# Upper bound on the energy gap of a Chern insulator

## Premises and statement

Independent fermions of charge $q=\pm e$ (with $e>0$) and mass $m>0$ move in a plane at zero temperature. SI units are used. The Hamiltonian is

$$H=\frac{\boldsymbol\Pi^2}{2m}+V(\mathbf r),\qquad \boldsymbol\Pi=-i\hbar\nabla-\boldsymbol\Lambda(\mathbf r).\tag{1}$$

The potential $V$ and the two components of $\boldsymbol\Lambda$ are Hermitian matrices in a finite internal index, such as spin or layer. They are smooth functions of position, periodic on a lattice of cell area $S$. In addition, $\boldsymbol\Lambda$ may contain the term $q\mathbf A$ of a uniform perpendicular magnetic field with a whole number of flux quanta $2\pi\hbar/e$ per cell.

By Bloch's theorem, with magnetic translations if there is a field, the spectrum is that of

$$H(\mathbf k)=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}=\frac{(\boldsymbol\Pi+\hbar\mathbf k)^2}{2m}+V(\mathbf r),\tag{2}$$

acting on functions in one cell whose boundary conditions do not depend on $\mathbf k$. Its eigenvalues are $\varepsilon_1(\mathbf k)\le\varepsilon_2(\mathbf k)\le\dots$, and its eigenfunctions $u_1,u_2,\dots$ are orthonormal on the cell. The lowest $\nu$ bands are filled and the others are empty, so the density is $n=\nu/S$. The index $j$ runs over filled bands and $l$ over empty ones, and $\Delta_{lj}=\varepsilon_l-\varepsilon_j$. The smallest direct gap is taken to be positive:

$$E_g=\min_{\mathbf k}\,[\varepsilon_{\nu+1}(\mathbf k)-\varepsilon_\nu(\mathbf k)]>0.\tag{3}$$

The projector $P(\mathbf k)=\sum_j|u_j\rangle\langle u_j|$ is then smooth in $\mathbf k$, even where filled bands cross each other. With $\partial_\mu=\partial/\partial k_\mu$ and $\mu,\lambda\in\{x,y\}$, the quantum geometric tensor, the quantum metric and the Berry curvature of the filled bands are

$$Q_{\mu\lambda}=\mathrm{Tr}\,(P\,\partial_\mu P\,\partial_\lambda P),\qquad g_{\mu\lambda}=\mathrm{Re}\,Q_{\mu\lambda},\qquad \Omega=-2\,\mathrm{Im}\,Q_{xy}.\tag{4}$$

Here $\mathrm{Tr}$ is the trace over states, while $\mathrm{tr}\,g=g_{xx}+g_{yy}$. The Chern number $C$ and the quantum weight $K$ are integrals over the Brillouin zone:

$$C=\frac1{2\pi}\int\Omega\,d^2k,\qquad K=\frac1{2\pi}\int\mathrm{tr}\,g\,d^2k.\tag{5}$$

The abbreviation $\int_{\mathbf k}$ stands for $\int d^2k/(2\pi)^2$ over the zone, so that $\int_{\mathbf k}1=1/S$.

**Theorem.** Under these premises, and for $C\ne0$,

$$E_g\le\frac{E_*}{K}\le\frac{E_*}{|C|}=\frac{2\pi\hbar^2n}{m|C|},\qquad E_*\equiv\frac{2\pi\hbar^2n}{m}.\tag{6}$$

Filled Landau levels of a parabolic band turn both inequalities into equalities, with $E_g=\hbar\omega_c$.

Problems 1 to 5 prove the theorem. Problem 6 draws a consequence for the absorption spectrum, and Problem 7 extends the bound to interacting particles. Problems 8 and 9 apply it to a model of a twisted bilayer of the MoTe₂ kind.

## Problem 1. The metric bounds the curvature

Define the interband matrix elements and their weights by

$$r^\mu_{lj}=i\langle u_l|\partial_\mu P|u_j\rangle,\qquad w_{lj}=|r^x_{lj}|^2+|r^y_{lj}|^2.\tag{7}$$

(a) Show that

$$Q_{\mu\lambda}=\sum_{l,j}(r^\mu_{lj})^*\,r^\lambda_{lj}.\tag{8}$$

(b) Show that $\Omega$ is the curl of the Berry connection of the filled bands.

(c) Show that $\mathrm{tr}\,g\ge|\Omega|$ at every $\mathbf k$, and that $K\ge|C|$.

**Solution.** (a) Differentiating $P^2=P$ gives $\partial_\mu P=P\,\partial_\mu P+\partial_\mu P\,P$. Multiplying this on both sides by $P$, or on both sides by $1-P$, gives

$$P\,\partial_\mu P\,P=0,\qquad(1-P)\,\partial_\mu P\,(1-P)=0.$$

Thus $\partial_\mu P$ has no matrix elements between two filled states or between two empty states. Insert a complete set of eigenstates between the two derivatives in (4). The filled states drop out, and the empty states give $\sum_{l,j}\langle u_j|\partial_\mu P|u_l\rangle\langle u_l|\partial_\lambda P|u_j\rangle$. Since $\partial_\mu P$ is Hermitian, this is (8). In particular $\mathrm{tr}\,g=\sum_{l,j}w_{lj}$.

(b) In a patch of the zone choose a smooth orthonormal basis $v_j$ of the filled space. The Berry connection is $\mathcal A_\mu=i\sum_j\langle v_j|\partial_\mu v_j\rangle$, and its curl is

$$\partial_x\mathcal A_y-\partial_y\mathcal A_x=-2\,\mathrm{Im}\sum_j\langle\partial_xv_j|\partial_yv_j\rangle.$$

Insert $1=P+(1-P)$ in the scalar product. The part with $P$ is the trace of the product of the two Hermitian matrices $i\langle v_j|\partial_xv_{j'}\rangle$ and $i\langle v_j|\partial_yv_{j'}\rangle$. This trace is real and does not contribute. Differentiating $Pv_j=v_j$ gives $(1-P)\,\partial_\mu v_j=(\partial_\mu P)\,v_j$, so the part with $1-P$ equals $Q_{xy}$. The curl is therefore $\Omega$, and by Chern's theorem $C$ is an integer.

(c) For any two complex numbers,

$$|r^x\pm ir^y|^2=|r^x|^2+|r^y|^2\mp2\,\mathrm{Im}\,[(r^x)^*r^y].$$

Summing over $l$ and $j$ and using (8) gives

$$\mathrm{tr}\,g\pm\Omega=\sum_{l,j}|r^x_{lj}\pm ir^y_{lj}|^2\ge0.\tag{9}$$

Both signs hold, so $\mathrm{tr}\,g\ge|\Omega|$. Integration over the zone yields

$$K\ge\frac1{2\pi}\int|\Omega|\,d^2k\ge|C|.\tag{10}$$

## Problem 2. The f-sum rule of filled bands

(a) Show that

$$\langle u_l|\partial_\mu H|u_j\rangle=i\Delta_{lj}\,r^\mu_{lj}.\tag{11}$$

(b) Show that, for each direction $\mu$ and for any $V$ and $\boldsymbol\Lambda$ allowed in (1),

$$\int_{\mathbf k}\sum_{l,j}\Delta_{lj}\,|r^\mu_{lj}|^2=\frac{\hbar^2n}{2m}.\tag{12}$$

**Solution.** (a) The projector commutes with $H(\mathbf k)$. Differentiating $[H,P]=0$ gives $[\partial_\mu H,P]+[H,\partial_\mu P]=0$. The element of this equation between an empty state $l$ and a filled state $j$ is

$$\langle u_l|\partial_\mu H|u_j\rangle+\Delta_{lj}\langle u_l|\partial_\mu P|u_j\rangle=0.$$

By (7) the last matrix element is $-ir^\mu_{lj}$, which proves (11).

(b) Consider the summed energy of the filled bands, $F(\mathbf k)=\mathrm{Tr}\,(PH)=\sum_j\varepsilon_j$. It is smooth because $P$ is. In the eigenbasis $H$ is diagonal and $\partial_\mu P$ has no diagonal elements, so $\mathrm{Tr}\,(\partial_\mu P\,H)=0$. Hence

$$\partial_\mu F=\mathrm{Tr}\,(P\,\partial_\mu H),\qquad\partial_\mu^2F=\mathrm{Tr}\,(P\,\partial_\mu^2H)+\mathrm{Tr}\,(\partial_\mu P\,\partial_\mu H).$$

The kinetic energy in (2) is quadratic in $\mathbf k$, so $\partial_\mu^2H=\hbar^2/m$ times the unit operator, and the first trace is $\nu\hbar^2/m$. In the second trace each pair $(l,j)$ contributes $(-ir^\mu_{lj})^*(i\Delta_{lj}r^\mu_{lj})=-\Delta_{lj}|r^\mu_{lj}|^2$ together with its complex conjugate. Therefore

$$\partial_\mu^2F=\frac{\nu\hbar^2}{m}-2\sum_{l,j}\Delta_{lj}\,|r^\mu_{lj}|^2.\tag{13}$$

For a reciprocal lattice vector $\mathbf G$ one has $H(\mathbf k+\mathbf G)=e^{-i\mathbf G\cdot\mathbf r}H(\mathbf k)e^{i\mathbf G\cdot\mathbf r}$, and multiplication by $e^{i\mathbf G\cdot\mathbf r}$ preserves the boundary conditions. The two operators have the same spectrum, so $F$ is periodic in $\mathbf k$. The integral over the zone of a derivative of a smooth periodic function vanishes. Applying $\int_{\mathbf k}$ to (13) thus gives zero on the left, while the first term on the right becomes $\nu\hbar^2/(mS)=\hbar^2n/m$. This is (12).

## Problem 3. Two moments of the optical conductivity

(a) Show that in linear response to a uniform electric field of frequency $\omega>0$ the absorptive conductivity is

$$\mathrm{Re}\,\sigma_{\mu\mu}(\omega)=\pi e^2\omega\int_{\mathbf k}\sum_{l,j}|r^\mu_{lj}|^2\,\delta(\Delta_{lj}-\hbar\omega).\tag{14}$$

(b) Let $W_p=\int_0^\infty\omega^p\,\mathrm{Re}\,(\sigma_{xx}+\sigma_{yy})\,d\omega$. Prove the f-sum rule and the negative-moment sum rule in the forms

$$W_0=\frac{\pi ne^2}{m},\qquad W_{-1}=\frac{e^2}{2\hbar}\,K.\tag{15}$$

**Solution.** (a) A field $\mathcal E\cos\omega t$ along $\mu$ follows from the vector potential $-(\mathcal E/\omega)\sin\omega t$. In (2) it shifts $k_\mu$ by $(q\mathcal E/\hbar\omega)\sin\omega t$. To first order in $\mathcal E$ the perturbation is $(q\mathcal E/\hbar\omega)\sin\omega t\;\partial_\mu H$, which conserves $\mathbf k$. Fermi's golden rule gives the rate of the transition from $j$ to $l$:

$$\Gamma_{lj}=\frac{2\pi}{\hbar}\left(\frac{e\mathcal E}{2\hbar\omega}\right)^2|\langle u_l|\partial_\mu H|u_j\rangle|^2\,\delta(\Delta_{lj}-\hbar\omega).$$

By (11), and because the delta function sets $\Delta_{lj}=\hbar\omega$,

$$\Gamma_{lj}=\frac{\pi e^2\mathcal E^2}{2\hbar}\,|r^\mu_{lj}|^2\,\delta(\Delta_{lj}-\hbar\omega).$$

The power absorbed per area is $\hbar\omega\int_{\mathbf k}\sum_{l,j}\Gamma_{lj}$. Equating it to the mean Joule power $\tfrac12\mathcal E^2\,\mathrm{Re}\,\sigma_{\mu\mu}$ gives (14).

(b) The frequency integral of the delta function supplies a factor $1/\hbar$ and sets $\omega=\Delta_{lj}/\hbar$:

$$W_p=\frac{\pi e^2}{\hbar}\int_{\mathbf k}\sum_{l,j}\left(\frac{\Delta_{lj}}{\hbar}\right)^{p+1}w_{lj}.$$

For $p=0$, the sum of (12) over both directions gives $\int_{\mathbf k}\sum\Delta_{lj}w_{lj}=\hbar^2n/m$, so $W_0=\pi ne^2/m$. For $p=-1$ the transition energies drop out. What remains is $\int_{\mathbf k}\mathrm{tr}\,g=K/2\pi$, so $W_{-1}=e^2K/2\hbar$.

## Problem 4. The bound and the condition for equality

Let $C\neq0$ and let $s$ be the sign of $C$.

(a) Prove (6), and show that it also bounds the indirect gap.

(b) Show that the insulator absorbs at some photon energy not above $E_*/|C|$.

(c) Prove the identity

$$E_*-|C|E_g=\frac1{2\pi}\int d^2k\sum_{l,j}\Big[(\Delta_{lj}-E_g)\,w_{lj}+E_g\,|r^x_{lj}-is\,r^y_{lj}|^2\Big],\tag{16}$$

and read off the condition for $E_g=E_*/|C|$.

**Solution.** (a) By (14) the absorptive conductivity is non-negative and vanishes for $\hbar\omega<E_g$. Wherever it is nonzero, $1/\omega\le\hbar/E_g$, and therefore

$$W_{-1}\le\frac{\hbar}{E_g}\,W_0.$$

Inserting the two sum rules (15) gives

$$E_g\le\frac{\hbar W_0}{W_{-1}}=\frac{\pi\hbar ne^2}{m}\cdot\frac{2\hbar}{e^2K}=\frac{E_*}{K}.$$

By (10), $K\ge|C|\ge1$, which completes the proof of (6). The indirect gap is $\min\varepsilon_{\nu+1}-\max\varepsilon_\nu$. It does not exceed $\varepsilon_{\nu+1}-\varepsilon_\nu$ at any $\mathbf k$, so it is at most $E_g$ and obeys the same bound.

(b) Suppose that all absorption lay above the photon energy $E_*/|C|$. Then $1/\omega<\hbar|C|/E_*$ throughout the spectrum, and $W_{-1}<\hbar W_0|C|/E_*$. By (15) this means $K<|C|$, in contradiction with (10).

(c) Three integrals are needed. The sum rule (12), the definition (5) and the identity (9) give, in this order,

$$\frac1{2\pi}\int d^2k\sum_{l,j}\Delta_{lj}w_{lj}=E_*,\qquad\frac1{2\pi}\int d^2k\sum_{l,j}w_{lj}=K,$$

$$\frac1{2\pi}\int d^2k\sum_{l,j}|r^x_{lj}-is\,r^y_{lj}|^2=K-|C|.$$

The right side of (16) is thus $E_*-E_gK+E_g(K-|C|)$, which equals the left side.

Both terms in the bracket of (16) are non-negative. Equality in the bound is therefore equivalent to the vanishing of both, for almost all $\mathbf k$:

1. Every transition with $w_{lj}\ne0$ has the energy $E_g$, so that the absorption is a single sharp line.
2. Every transition has $r^x_{lj}=is\,r^y_{lj}$, which by (9) is the same as $\mathrm{tr}\,g=s\,\Omega$.

## Problem 5. Landau levels saturate the bound

Take particles with a single internal state, $V=0$ and $\boldsymbol\Lambda=q\mathbf A$, where $\partial A_y/\partial x-\partial A_x/\partial y=B$ and $qB>0$. Put $\ell^2=\hbar/(qB)$ and $\omega_c=qB/m$. Show that $\nu$ filled Landau levels have

$$\mathrm{tr}\,g=\nu\ell^2,\qquad\Omega=-\nu\ell^2,\qquad K=|C|=\nu,\qquad E_g=\hbar\omega_c=\frac{E_*}{|C|}.$$

**Solution.** Choose a cell that carries one flux quantum, $S=2\pi\ell^2$. A Landau level holds one state per flux quantum, so each level is one band. The zone has the area $(2\pi)^2/S=2\pi/\ell^2$, and the density is $n=\nu/(2\pi\ell^2)$.

The components of $\boldsymbol\pi=\boldsymbol\Pi+\hbar\mathbf k$ obey $[\pi_x,\pi_y]=i\hbar qB=i\hbar^2/\ell^2$. They can be written with ladder operators that satisfy $[b,b^\dagger]=1$:

$$\pi_x=\frac{\hbar}{\sqrt2\,\ell}\,(b+b^\dagger),\qquad\pi_y=\frac{i\hbar}{\sqrt2\,\ell}\,(b^\dagger-b).$$

Then $H(\mathbf k)=\hbar\omega_c(b^\dagger b+\tfrac12)$ with $\hbar\omega_c=\hbar^2/(m\ell^2)$. The levels are flat, and $E_g=\hbar\omega_c$.

Label the levels by the eigenvalue of $b^\dagger b$, so that $0,\dots,\nu-1$ are filled. The operator $\partial_\mu H=\hbar\pi_\mu/m$ changes this label by one. A single transition therefore connects filled and empty levels, the one from $\nu-1$ to $\nu$, with $\langle\nu|b^\dagger|\nu-1\rangle=\sqrt\nu$. Equation (11) gives its matrix elements:

$$r^x=-i\ell\sqrt{\nu/2},\qquad r^y=\ell\sqrt{\nu/2}.$$

From (8), $\mathrm{tr}\,g=\nu\ell^2$ and $Q_{xy}=i\nu\ell^2/2$, so $\Omega=-\nu\ell^2$. Multiplying by the area of the zone and dividing by $2\pi$ gives $K=\nu$ and $C=-\nu$. Finally,

$$\frac{E_*}{|C|}=\frac{2\pi\hbar^2}{m\nu}\cdot\frac{\nu}{2\pi\ell^2}=\frac{\hbar^2}{m\ell^2}=\hbar\omega_c=E_g.$$

Both conditions of Problem 4 are met: there is one transition energy, and $r^x=-ir^y$ with $s=-1$. Since equality is reached for every $|C|\ge1$, the coefficient $2\pi$ in (6) cannot be replaced by a smaller one.

## Problem 6. A gap near the bound confines the absorption

Let $f$ be the fraction of the weight $W_0$ that lies at photon energies of at least $E_1$, where $E_1>E_g$. Show that

$$f\le\frac{1-|C|E_g/E_*}{1-E_g/E_1}.\tag{17}$$

**Solution.** The function $\mathrm{Re}\,(\sigma_{xx}+\sigma_{yy})/W_0$ is non-negative and has unit integral, so it is a probability distribution over $\omega$. By (15) and (10), the mean inverse photon energy in this distribution is

$$\left\langle\frac1{\hbar\omega}\right\rangle=\frac{W_{-1}}{\hbar W_0}=\frac K{E_*}\ge\frac{|C|}{E_*}.$$

The fraction $f$ has $1/\hbar\omega\le1/E_1$, and the rest has $1/\hbar\omega\le1/E_g$. Hence

$$\frac{|C|}{E_*}\le\frac{1-f}{E_g}+\frac f{E_1}.$$

Multiplying by $E_g$ gives $f\,(1-E_g/E_1)\le1-|C|E_g/E_*$, which is (17). As $E_g$ approaches $E_*/|C|$, the weight above any fixed $E_1>E_*/|C|$ tends to zero.

## Problem 7. Interacting particles

Place $N$ fermions on a torus of area $S_T$ made of whole cells, with the Hamiltonian

$$\mathcal H(\mathbf k)=\sum_{i=1}^N\left[\frac{(\boldsymbol\Pi_i+\hbar\mathbf k)^2}{2m}+V(\mathbf r_i)\right]+\sum_{i<i'}U(\mathbf r_i-\mathbf r_{i'}).\tag{18}$$

The interaction $U$ is periodic on the torus and independent of the momenta. The vector $\mathbf k$ is equivalent to a twist of the boundary conditions and ranges over the Brillouin zone of the torus, of area $(2\pi)^2/S_T$. Assume a discrete spectrum with a ground state that is nondegenerate at every $\mathbf k$. Let $E_g$ be the smallest excitation energy at fixed $N$, minimised over $\mathbf k$. Define $C$ and $K$ by (4) and (5), with $P$ the projector on the ground state.

Show that (6) holds for $C\ne0$, with $n=N/S_T$.

**Solution.** Let $j$ denote the ground state and $l$ the excited states. Problem 1 and equation (11) rest on $P$ being a smooth spectral projector of finite rank, so (8) to (11) carry over.

Each particle contributes $\hbar^2/m$ to $\partial_\mu^2\mathcal H$, and $U$ contributes nothing. Equation (13) therefore holds with $N$ in place of $\nu$ and with $F$ the ground-state energy. For a reciprocal vector $\mathbf G$ of the torus, the unitary operator $\exp(i\mathbf G\cdot\sum_i\mathbf r_i)$ relates $\mathcal H(\mathbf k+\mathbf G)$ to $\mathcal H(\mathbf k)$, so $F$ is again periodic. With $\int_{\mathbf k}1=1/S_T$, integration of (13) gives (12) with $n=N/S_T$.

Every excitation energy is at least $E_g$, and so

$$E_*=\frac1{2\pi}\int d^2k\sum_l\Delta_{lj}w_{lj}\ge E_gK\ge E_g|C|.$$

This is (6). Neither the strength nor the range of $U$ enters it.

## Problem 8. A twisted bilayer at one hole per moiré cell

A model of a twisted bilayer of the MoTe₂ kind is defined by the following premises.

1. Two triangular lattices of lattice constant $a$ are rotated by $\pm\theta/2$, with $0<\theta<\pi/3$. The differences of their corresponding reciprocal vectors form the moiré reciprocal lattice.
2. The carriers are holes of charge $+e$ and effective mass $m$, and energies are counted as hole energies. Each hole belongs to one of two valleys, $+$ or $-$, and the number in each valley is conserved.
3. In valley $+$ the Hamiltonian is the matrix (19) in the layer index. The wave vectors $\boldsymbol\kappa_1$ and $\boldsymbol\kappa_2$ are constant, and $V_1$, $V_2$ and $T$ are smooth and periodic on the moiré lattice. In valley $-$ the Hamiltonian is the time reverse of (19) plus a constant splitting.
4. There is one hole per moiré cell, and in the ground state all holes are in valley $+$. They either fill the lowest band as independent particles or interact as in Problem 7. This state has a gap $E_g>0$ within the valley and a Chern number $C\ne0$.

With $\mathbf p=-i\hbar\nabla$, the matrix is

$$H_+=\begin{pmatrix}\dfrac{(\mathbf p-\hbar\boldsymbol\kappa_1)^2}{2m}+V_1(\mathbf r)&T(\mathbf r)\\T^*(\mathbf r)&\dfrac{(\mathbf p-\hbar\boldsymbol\kappa_2)^2}{2m}+V_2(\mathbf r)\end{pmatrix}.\tag{19}$$

Show that, whatever the layer potentials $V_1$ and $V_2$, the tunnelling $T$ and the interaction may be,

$$E_g\le\frac{E_*}{|C|},\qquad E_*=\frac{16\pi\hbar^2}{\sqrt3\,ma^2}\,\sin^2\frac\theta2.\tag{20}$$

**Solution.** The matrix (19) has the form (1), with $\boldsymbol\Lambda=\hbar\,\mathrm{diag}(\boldsymbol\kappa_1,\boldsymbol\kappa_2)$ and with $V$ the Hermitian matrix made of $V_1$, $V_2$ and $T$. The valley populations are conserved, so the states with all holes in valley $+$ form a closed problem. The theorem applies to it with $\nu=1$ for independent holes, and Problem 7 applies for interacting holes. The splitting does not appear in this problem. Admitting excitations into the other valley enlarges the set over which the smallest excitation energy is taken, so the gap of the whole system is at most $E_g$.

It remains to find the density. If $R(\varphi)$ is the rotation by $\varphi$, then

$$R(\theta/2)-R(-\theta/2)=2\sin(\theta/2)\,R(\pi/2).$$

The moiré reciprocal lattice is thus the reciprocal lattice of an unrotated layer, turned by a right angle and scaled by $2\sin(\theta/2)$. The moiré lattice is triangular, with period, cell area and hole density

$$a_M=\frac{a}{2\sin(\theta/2)},\qquad S=\frac{\sqrt3}{2}\,a_M^2,\qquad n=\frac1S=\frac{8\sin^2(\theta/2)}{\sqrt3\,a^2}.\tag{21}$$

Inserting this density into $E_*=2\pi\hbar^2n/m$ gives (20).

## Problem 9. Numbers for the bilayer model

Give the model of Problem 8 an assumed hole mass of 0.6 $m_e$, where $m_e$ is the electron mass, and an assumed lattice constant of 0.35 nm. All numbers below belong to the model with these two parameters.

(a) Tabulate the bound for twist angles of 2°, 3°, 4° and 5°.

(b) At 4°, find the magnetic field at which one filled Landau level has the same density, and its gap for the same mass.

(c) Suppose that independent holes at 4° have a gap of 25 meV. Find $|C|$, the allowed range of $K$, and an upper limit on the fraction of $W_0$ at photon energies of 75 meV and more.

(d) Find the twist angle below which a Chern insulator with a gap of 25 meV is excluded.

**Solution.** (a) The prefactor in (20) is $16\pi\hbar^2/(\sqrt3\,ma^2)$ = 30.1 eV. Equations (20) and (21) give the following values.

| $\theta$ | $a_M$ (nm) | $n$ (cm⁻²) | $E_*$, bound for $C=\pm1$ (meV) | $E_*/2$, bound for $C=\pm2$ (meV) |
|---|---|---|---|---|
| 2° | 10.0 | 1.15 × 10¹² | 9.16 | 4.58 |
| 3° | 6.69 | 2.58 × 10¹² | 20.6 | 10.3 |
| 4° | 5.01 | 4.59 × 10¹² | 36.6 | 18.3 |
| 5° | 4.01 | 7.17 × 10¹² | 57.2 | 28.6 |

(b) One filled Landau level has $n=eB/(2\pi\hbar)$, so the field is $B=2\pi\hbar n/e$ = 190 T. This is one flux quantum per moiré cell. The gap is $\hbar eB/m$ = 36.6 meV, which equals $E_*$ in the table, as Problem 5 requires.

(c) By (6), $|C|\le K\le E_*/E_g$, and here $E_*/E_g$ = 1.47. This is less than 2, and $C$ is a nonzero integer, so $|C|=1$. The quantum weight lies between 1 and 1.47. With $E_1$ = 75 meV, equation (17) limits $f$ to at most 0.477. More than half of the weight $W_0$ therefore lies between 25 meV and 75 meV.

(d) The bound (20) rises with $\theta$ and is largest for $|C|=1$. A gap $E_g$ therefore requires

$$\theta\ge2\arcsin\sqrt{\frac{\sqrt3\,ma^2E_g}{16\pi\hbar^2}}.$$

For a gap of 25 meV the right side is 3.30°, which excludes the first two angles of the table. At 4° and one hole per moiré cell, no choice of layer potentials, tunnelling or interaction within the premises of Problem 8 gives the model a Chern insulator with a gap above 36.6 meV.

The upper bound $E_*/|C|$ of (20) is plotted against the twist angle for $|C|=1$, 2 and 3, at one hole per moiré cell, with $m$ = 0.6 $m_e$ and $a$ = 0.35 nm. Each curve rises almost as $\theta^2$, and gaps above it are excluded for that Chern number. The horizontal line at 25 meV meets the curve for $|C|=1$ at 3.30°, and a higher Chern number needs a larger angle for the same gap.

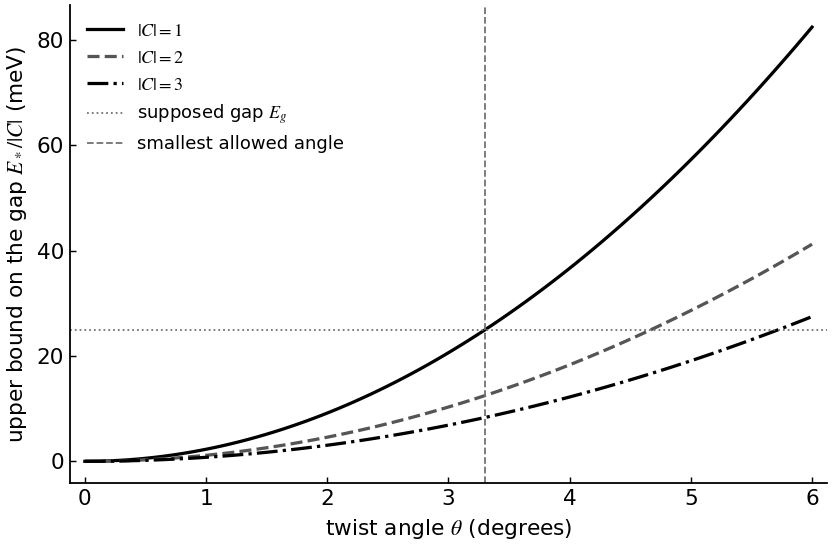

